Take a single spin, 0.2 kHz off resonance, with relaxation left out. Switch on a weak, constant control along x for one time slice, and ask what rotation it adds to the free precession. For one particular slice length the answer is none, to first order in the control. I want to show you why.

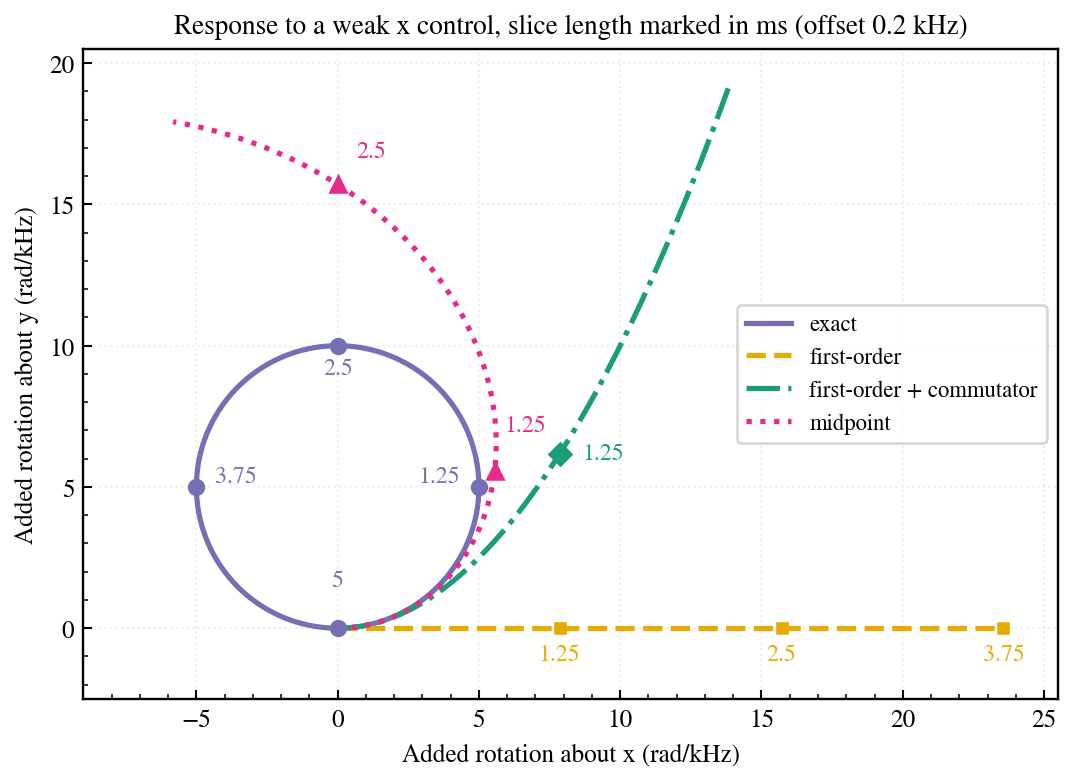

Follow the solid blue curve from the origin. Each point on it is a complete slice, and the numbers beside the markers are slice lengths in milliseconds. The coordinates give the added rotation per kilohertz of control amplitude. The curve comes back to where it started at 5 ms, which is one full precession period of this spin.

To see why, cut the control into many tiny kicks, all about x. A kick at the very end of the slice stays about x. An earlier kick is followed by precession, which turns its axis about z before the slice is over. So the response is a sum of small arrows of equal length, each turned slightly from the one before. Lay them head to tail and they trace a circle.

Now look at the blue markers at 1.25 and 3.75. Going round the circle, the curve climbs through the first and descends through the second. Those two arrows are half a precession period apart, and they cancel. Every arrow has such a partner, so after a full period nothing is left. The control was never off; its effects add up to zero.

How much has been cancelled? Read the circle's diameter off the vertical axis and multiply by $\pi$. You get about 31 rad/kHz of arrow length, all of it spent on returning to the origin.

The yellow dashed line is the same string of arrows pulled straight. Check it at 2.5 ms: its distance from the origin is half the circumference you just worked out. This is the first-order formula often used for control gradients, which treats every kick as if it came at the end of the slice. It is also the exact answer for a different spin, one on resonance, whose arrows never turn. So one weak 5 ms pulse can rotate the resonant spin and leave its neighbour at 0.2 kHz with no linear response. You know this as the first zero in the excitation profile of a rectangular pulse.

The magenta dotted curve places all the kicks at the middle of the slice. Put a ruler from the origin through the blue and magenta markers for 1.25 ms: they lie on one ray. Do the same for 2.5 ms. The midpoint rule has the direction right, because the arrows fan out symmetrically about the middle one. But it gives them all that one direction, so their lengths simply add, and it can't produce the zero. The teal curve adds the first commutator, which supplies the initial bend. Its horizontal coordinate still keeps pace with the yellow line, so it can't return either.

How robust is the zero? Change the phase of the control, and the whole circle pivots about the origin. It still closes at 5 ms. Vary the amplitude during the slice, and the partners generally no longer match.

Strength matters too. With control amplitude $u$ and offset $\nu$, both in kHz, the spin really turns at $\sqrt{\nu^2+u^2}$, slightly faster than $\nu$. After a time $1/\nu$ it has overshot a full turn by about $\pi u^2/\nu^2$, around an axis close to z. For $u = 0.01$ kHz that is 0.008 rad, where the straight yellow string would promise 0.31 rad about x.

So here is one to take with you. Keep the pulse at 5 ms, but move the spin to an offset of 0.1 kHz. The arrows now turn half as fast, so the circle is twice as large. Where on it does the slice end?